# Single-vortex weak collective pinning in a one-coordinate model

## Problem

A vortex runs along the $z$ axis of a crystal of Mg(B$_{1-x}$C$_x$)$_2$ and is displaced by $u(z)$ in one transverse direction. A current density $J$ exerts a force $\Phi_0J$ per unit length towards positive $u$. We use SI units and $\Phi_0=h/2e$. With penetration depth $\lambda$ and coherence length $\xi$, the line energy scale and the Ginzburg–Landau depairing current density are

$$\varepsilon_0=\frac{\Phi_0^2}{4\pi\mu_0\lambda^2},\qquad J_0=\frac{\Phi_0}{3\sqrt3\,\pi\mu_0\lambda^2\xi}=\frac{4\varepsilon_0}{3\sqrt3\,\Phi_0\xi}.$$

The premises are:

1. The crystal is modelled as an isotropic superconductor with one order parameter. The vortex is a string of small slope with tilt energy $\frac12\varepsilon_0\int(du/dz)^2\,dz$.
2. Each boron site holds carbon with probability $x$, independently of the others. A carbon atom within a distance $\xi$ of the vortex axis lowers the energy by $w$, and one farther away has no effect.
3. Thermal activation is left out. Temperature enters through $\lambda$, $\xi$ and $w$.
4. Other vortices are left out except where a field is specified.

**(a)** Find the fluctuation of the pinning energy of a straight length $L$ and balance it against the tilt energy.

**(b)** Solve a model with one coordinate per segment for its threshold current and its barrier.

**(c)** Find the segment length that gives the largest threshold.

**(d)** Compare with the continuous string.

**(e)** Find the range of fields in which the threshold is independent of field.

**(f)** Derive the temperature laws for $\delta T_c$ and $\delta\ell$ disorder.

**(g)** Evaluate the results for a model of carbon-doped MgB$_2$.

## Solution

### (a) Disorder strength and the energy balance

Let $v$ be the volume of the unit cell, which contains two boron sites. A cylinder of radius $\xi$ and length $L$ contains $N=2\pi\xi^2L/v$ such sites. The number of carbon atoms in it is binomial, with variance $Nx(1-x)$. The mean energy is the same at every position and exerts no force. The root-mean-square fluctuation about it is

$$E_{\rm pin}=\sqrt{\gamma\xi^2L},\qquad \gamma=\frac{2\pi x(1-x)\,w^2}{v}.\tag{1}$$

A displacement $\xi$ over a length $L$ costs a tilt energy of order $\varepsilon_0\xi^2/L$. Equating this to $E_{\rm pin}$ defines the collective pinning length and energy,

$$L_c=\left(\frac{\varepsilon_0^2\xi^2}{\gamma}\right)^{1/3},\qquad U_c=\frac{\varepsilon_0\xi^2}{L_c}.\tag{2}$$

Equating $U_c$ to the work $\Phi_0JL_c\xi$ of the current over a distance $\xi$, and dropping numerical factors, gives

$$J_c\sim J_0\left(\frac{\xi}{L_c}\right)^2.\tag{3}$$

Equations (2) and (3) are the general statement with which the model is to be compared.

### (b) The one-coordinate model

**Definition.** Cut the line into infinitely many rigid segments of length $L$. The tilt energy between neighbours is $\varepsilon_0(u_{i+1}-u_i)^2/2L$. The model replaces both neighbours of a segment by the mean position $\bar u$ of all segments. Each segment is then tied to $\bar u$ by a spring of stiffness

$$C=\frac{2\varepsilon_0}{L}.$$

The pinning energy of a segment is modelled as a periodic row of parabolic wells, labelled by an integer $n$:

$$V(s)=\frac K2(s-2n\xi)^2\quad\text{for }|s-2n\xi|\le\xi,\qquad s=u-\varphi .$$

The offsets $\varphi$ of the segments are uniformly distributed over the period $2\xi$. The mean square force over a period is $K^2\xi^2/3$. We fix $K$ by the convention that this equals $(E_{\rm pin}/\xi)^2=\gamma L$, so that

$$K=\frac{\sqrt{3\gamma L}}{\xi}.$$

The energy of one segment is

$$E=\frac C2(u-\bar u)^2+V(u-\varphi)-\Phi_0JLu .$$

**Stable states.** Introduce $X=\bar u-\varphi+\Phi_0JL/C$. Completing the square gives $E=\frac12C(s-X)^2+V(s)$, up to a term independent of $s$. In well $n$, write $y=X-2n\xi$. Setting $dE/ds=0$ gives the position, the energy and the slope of the pinning potential at the minimum:

$$s-2n\xi=\frac{Cy}{C+K},\qquad E_n=\frac12Sy^2,\qquad V'=Sy,\qquad S=\frac{CK}{C+K}.$$

This minimum lies inside its well when

$$|y|<y_m=\xi\left(1+\frac KC\right).$$

At a cusp between wells, $V'$ drops from $+K\xi$ to $-K\xi$, so a cusp is not a minimum. Since $y_m>\xi$, the ranges of $X$ belonging to adjacent wells overlap, and in the overlap a segment has more than one stable state.

**Threshold.** The force balance of a segment is $C(u-\bar u)+V'=\Phi_0JL$. The spring term averages to zero over the segments, by the definition of $\bar u$. A static state therefore requires

$$\Phi_0JL=\langle V'\rangle=S\langle y\rangle .$$

The right side is largest when every segment occupies the well with the largest allowed $y$. Because the offsets are uniform, $y$ is then uniform on the interval from $y_m-2\xi$ to $y_m$, and $\langle y\rangle=y_m-\xi=\xi K/C$. The largest force per segment that a static state can carry is

$$F=\frac{K^2\xi}{K+C}.\tag{4}$$

An energy argument checks this result. When $X$ advances by one period, a segment jumps once, from $y=y_m$ to $y=y_m-2\xi$. It releases the energy $\frac12S[y_m^2-(y_m-2\xi)^2]=2\xi F$, which is the work of the force (4) over one period.

Inserting $K^2=3\gamma L/\xi^2$ into (4) gives the threshold current density

$$J(L)=\frac{F}{\Phi_0L}=\frac{3\gamma}{\Phi_0\xi\,(K+C)}.\tag{5}$$

**Barrier.** At $X=\xi$ the wells $n=0$ and $n=1$ have the same energy $\frac12S\xi^2$. The cusp between them lies at $s=X$, where the energy is $\frac12K\xi^2$. The barrier between these two states is

$$U(L)=\frac12(K-S)\xi^2=\frac{K^2\xi^2}{2(K+C)}.\tag{6}$$

### (c) The length that pins most strongly

For short segments the spring dominates the denominator of (5), and $J\to3\gamma L/(2\Phi_0\xi\varepsilon_0)$. For long segments the pinning force grows as $\sqrt L$ while the force of the current grows as $L$, and $J\to\sqrt{3\gamma/L}/\Phi_0$. The threshold vanishes in both limits.

The last premise of the model is that the line is held on the scale with the largest threshold. By (5), that scale minimises $K+C$. Since $K\propto L^{1/2}$ and $C\propto L^{-1}$,

$$\frac{d(K+C)}{dL}=\frac{K-2C}{2L}.$$

The derivative changes sign once, from negative to positive, at $K=2C$. This condition reads $3\gamma L^3=16\varepsilon_0^2\xi^2$. Marking values at this length by a star, we have $K+C=6\varepsilon_0/L_*$, and (5) and (6) give

$$\boxed{L_*=\left(\frac{16}{3}\right)^{1/3}L_c,\qquad U_*=\frac43\,\frac{\varepsilon_0\xi^2}{L_*},\qquad J_*=\frac{8\varepsilon_0\xi}{3\Phi_0L_*^2}=2\sqrt3\,J_0\left(\frac{\xi}{L_*}\right)^2.}\tag{7}$$

With $r=L/L_*$, the whole curve is free of material parameters:

$$\frac{J(L)}{J_*}=\frac{3r}{1+2r^{3/2}}.$$

At threshold the force balance gives $u-\bar u=S(\langle y\rangle-y)/C$. With $K=2C$ and $|y-\langle y\rangle|\le\xi$, it follows that $|u-\bar u|\le2\xi/3$. The slope between neighbours is thus at most $4\xi/3L_*$, and the premise of small slopes is met when $\xi\ll L_c$. This is the condition of weak pinning.

### (d) Comparison with the continuous string

The continuous string has the energy

$$H=\int dz\left[\frac{\varepsilon_0}{2}\left(\frac{du}{dz}\right)^2+W(u,z)-\Phi_0Ju\right].$$

Take $W$ to be Gaussian with zero mean and covariance

$$\langle W(u,z)W(u',z')\rangle=\gamma\xi^2\,\delta(z-z')\,k\!\left(\frac{u-u'}{\xi}\right),\qquad k(0)=1,$$

which reproduces (1) for a straight length $L$. The sharp core edge of premise 2 is here taken to be rounded, so that $k$ is smooth at the origin, with finite $k''(0)$. Substitute $u=\xi\tilde u$, $z=L_c\tilde z$ and $W=\sqrt{\gamma\xi^2/L_c}\,\tilde W$. Because $\delta(z-z')=\delta(\tilde z-\tilde z')/L_c$, the covariance of $\tilde W$ is $\delta(\tilde z-\tilde z')\,k(\tilde u-\tilde u')$.

The tilt term acquires the factor $\varepsilon_0\xi^2/L_c$ and the disorder term the factor $\sqrt{\gamma\xi^2L_c}$. By (2), both equal $U_c$, so

$$\frac{H}{U_c}=\int d\tilde z\left[\frac12\left(\frac{d\tilde u}{d\tilde z}\right)^2+\tilde W-j\tilde u\right],\qquad j=\frac{\Phi_0JL_c^2}{\varepsilon_0\xi}.$$

The material parameters now appear through $j$ alone. A finite depinning threshold of this string therefore corresponds to a pure number $j_c$, set by the shape of $k$, and

$$J_c=\frac{3\sqrt3}{4}\,j_c\,J_0\left(\frac{\xi}{L_c}\right)^2 .$$

This is the form (3). The model has the same powers of $\varepsilon_0$, $\xi$ and $\gamma$, and its threshold corresponds to $j_c=\frac83(3/16)^{2/3}$ = 0.874. Its prefactors, which belong to the chosen wells and to the convention for $K$, are as follows.

| Quantity | General scale | Model value divided by general scale |
|---|---|---|
| Length | $L_c$ | $(16/3)^{1/3}$ = 1.75 |
| Barrier | $\varepsilon_0\xi^2/L_c$ | $\frac43(3/16)^{1/3}$ = 0.763 |
| Current density | $J_0(\xi/L_c)^2$ | $2\sqrt3\,(3/16)^{2/3}$ = 1.13 |

### (e) Range of fields

Define the vortex spacing at induction $B$ as $a_0=\sqrt{\Phi_0/B}$. Assume that the other vortices tie each unit length of the line to $\bar u$ with a stiffness $\varepsilon_0/a_0^2$. The derivation of (5) holds for any spring, so it applies with

$$C=\frac{2\varepsilon_0}{L}+\frac{\varepsilon_0L}{a_0^2}.$$

Let $J_*(B)$ be the new maximum over $L$. It is at least the value at the old optimum $L_*$, where the added stiffness is the fraction $L_*^2/6a_0^2$ of the old $K+C$. It cannot exceed $J_*$, because the denominator of (5) has increased at every $L$. Also $K+C>C\ge2\sqrt2\,\varepsilon_0/a_0$, by the inequality of arithmetic and geometric means. Together these give

$$\frac{1}{1+L_*^2/6a_0^2}\le\frac{J_*(B)}{J_*}\le\min\left(1,\ \frac{3a_0}{\sqrt2\,L_*}\right).\tag{8}$$

For $L_c\ll a_0$ the two bounds approach one, and the threshold is independent of field, with a relative correction of at most 0.509 $L_c^2/a_0^2$. For $L_c\gg a_0$ the upper bound falls as $B^{-1/2}$. The single-vortex regime is therefore $L_c<a_0$, and it ends in a crossover near

$$B_{\rm sv}=\frac{\Phi_0}{L_c^2}.$$

### (f) Temperature dependence

With $t=T/T_c$, assume the interpolation forms

$$\lambda(t)=\frac{\lambda(0)}{\sqrt{1-t^4}},\qquad \xi(t)=\xi(0)\sqrt{\frac{1+t^2}{1-t^2}}.$$

Then $\varepsilon_0\propto(1-t^2)(1+t^2)$. In Ginzburg–Landau theory the order parameter far from the core obeys $|\psi_\infty|^2\propto\lambda^{-2}\propto\varepsilon_0$. Each defect is taken to change one coefficient of the free energy density, by an amount and in a volume that are independent of temperature. From (7), $J_*\propto\varepsilon_0\xi/L_c^2$.

**$\delta T_c$ disorder.** The defect changes the coefficient of $|\psi|^2$. This quantity varies by $|\psi_\infty|^2$ across the core, so $w\propto\varepsilon_0$ and $\gamma\propto\varepsilon_0^2$. Equation (2) gives $L_c\propto\xi^{2/3}$. Hence $J_*\propto\varepsilon_0\xi^{-1/3}$, or

$$\boxed{\frac{J_*(t)}{J_*(0)}=(1-t^2)^{7/6}(1+t^2)^{5/6}.}\tag{9}$$

**$\delta\ell$ disorder.** The defect changes the mean free path $\ell$, and with it the coefficient of the gradient term. In the core the squared gradient scales as $|\psi_\infty|^2/\xi^2$, so $w\propto\varepsilon_0/\xi^2$ and $\gamma\propto\varepsilon_0^2/\xi^4$. Now $L_c\propto\xi^2$. Hence $J_*\propto\varepsilon_0\xi^{-3}$, or

$$\boxed{\frac{J_*(t)}{J_*(0)}=(1-t^2)^{5/2}(1+t^2)^{-1/2}.}\tag{10}$$

The numerical prefactors cancel in these ratios. Equations (9) and (10) therefore also hold for a finite threshold of the continuous string of (d), provided the shape of the smooth function $k$ is independent of temperature.

### (g) Numbers

The compiled lattice constants of MgB$_2$ (Loa 2002, room temperature) are $a$ = 3.0834 Å and $c$ = 3.5213 Å. The model uses them unchanged for the doped crystal at all temperatures. The hexagonal cell has the volume $v=\frac{\sqrt3}{2}a^2c$ = 29.0 Å³.

Take a carbon fraction $x$ = 0.05. The assumed parameters are $\lambda(0)$ = 150 nm, $\xi(0)$ = 6 nm and $w(0)$ = 0.2 meV. The results that follow are those of this model. At $t=0$,

- $\varepsilon_0$ = 75.1 meV/nm,
- $\gamma$ = 0.412 meV²/nm³,
- $J_0$ = 7.47 × 10⁷ A/cm².

| Quantity | General scales (2), (3) | Model (7) |
|---|---|---|
| Length (nm) | 79.0 | 138 |
| Energy (meV) | 34.2 | 26.1 |
| Current density (A/cm²) | 4.31 × 10⁵ | 4.89 × 10⁵ |

The core of one segment contains on average $2\pi x\xi^2L_*/v$ = 5.39 × 10⁴ carbon atoms, and the barrier is 131 times the energy of one atom, so the pinning is collective. The slope is at most $4\xi/3L_*$ = 0.0580, so it is also weak.

At $B$ = 0.05 T the spacing is $a_0$ = 203 nm, which exceeds $L_c$. Equation (8) places $J_*(B)/J_*$ between 0.929 and 1. Numerical maximisation of (5) with the added spring gives 0.933.

The induction $B$ is varied in the figure, which shows this numerical maximum between the two bounds (8) at $t=0$, with $L_c$ = 79.0 nm held fixed. Well below $B_{\rm sv}$ = 0.331 T the threshold is almost independent of field and follows the lower bound. It bends over smoothly near $B_{\rm sv}$ and at higher fields approaches the upper bound, which falls as $B^{-1/2}$.

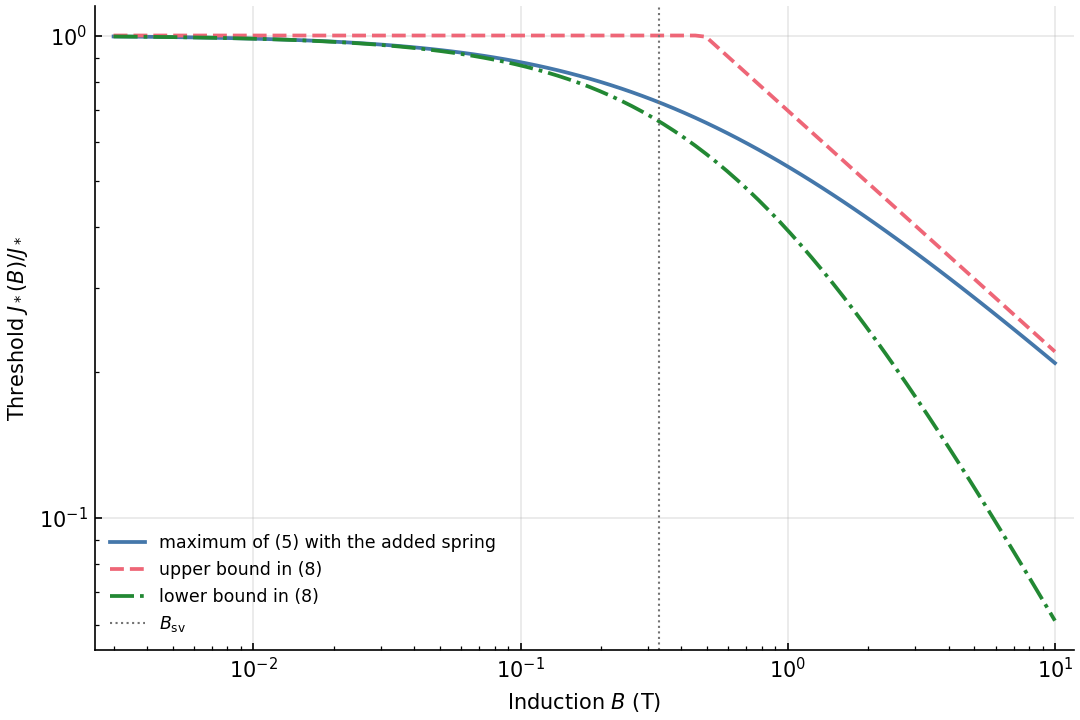

Giving both kinds of disorder the same $w(0)$, we obtain the following values for an isolated vortex.

| $t$ | Disorder | $L_c$ (nm) | $J_*$ (A/cm²) | $J_*(t)/J_*(0)$ | $B_{\rm sv}$ (T) |
|---|---|---|---|---|---|
| 0 | either | 79.0 | 4.89 × 10⁵ | 1 | 0.331 |
| 0.5 | $\delta T_c$ | 93.7 | 4.21 × 10⁵ | 0.861 | 0.236 |
| 0.5 | $\delta\ell$ | 132 | 2.13 × 10⁵ | 0.436 | 0.119 |
| 0.8 | $\delta T_c$ | 131 | 2.24 × 10⁵ | 0.459 | 0.121 |
| 0.8 | $\delta\ell$ | 360 | 2.97 × 10⁴ | 0.0607 | 0.0160 |

For both kinds of disorder $L_c$ diverges as $t\to1$, so at any fixed field the condition $L_c<a_0$ ends below $T_c$. At $t$ = 0.8 the field of 0.05 T is still below $B_{\rm sv}$ for $\delta T_c$ disorder, but it is above $B_{\rm sv}$ for $\delta\ell$ disorder. Equations (9) and (10) describe the threshold in a field over the temperatures at which $\xi\ll L_c\ll a_0$.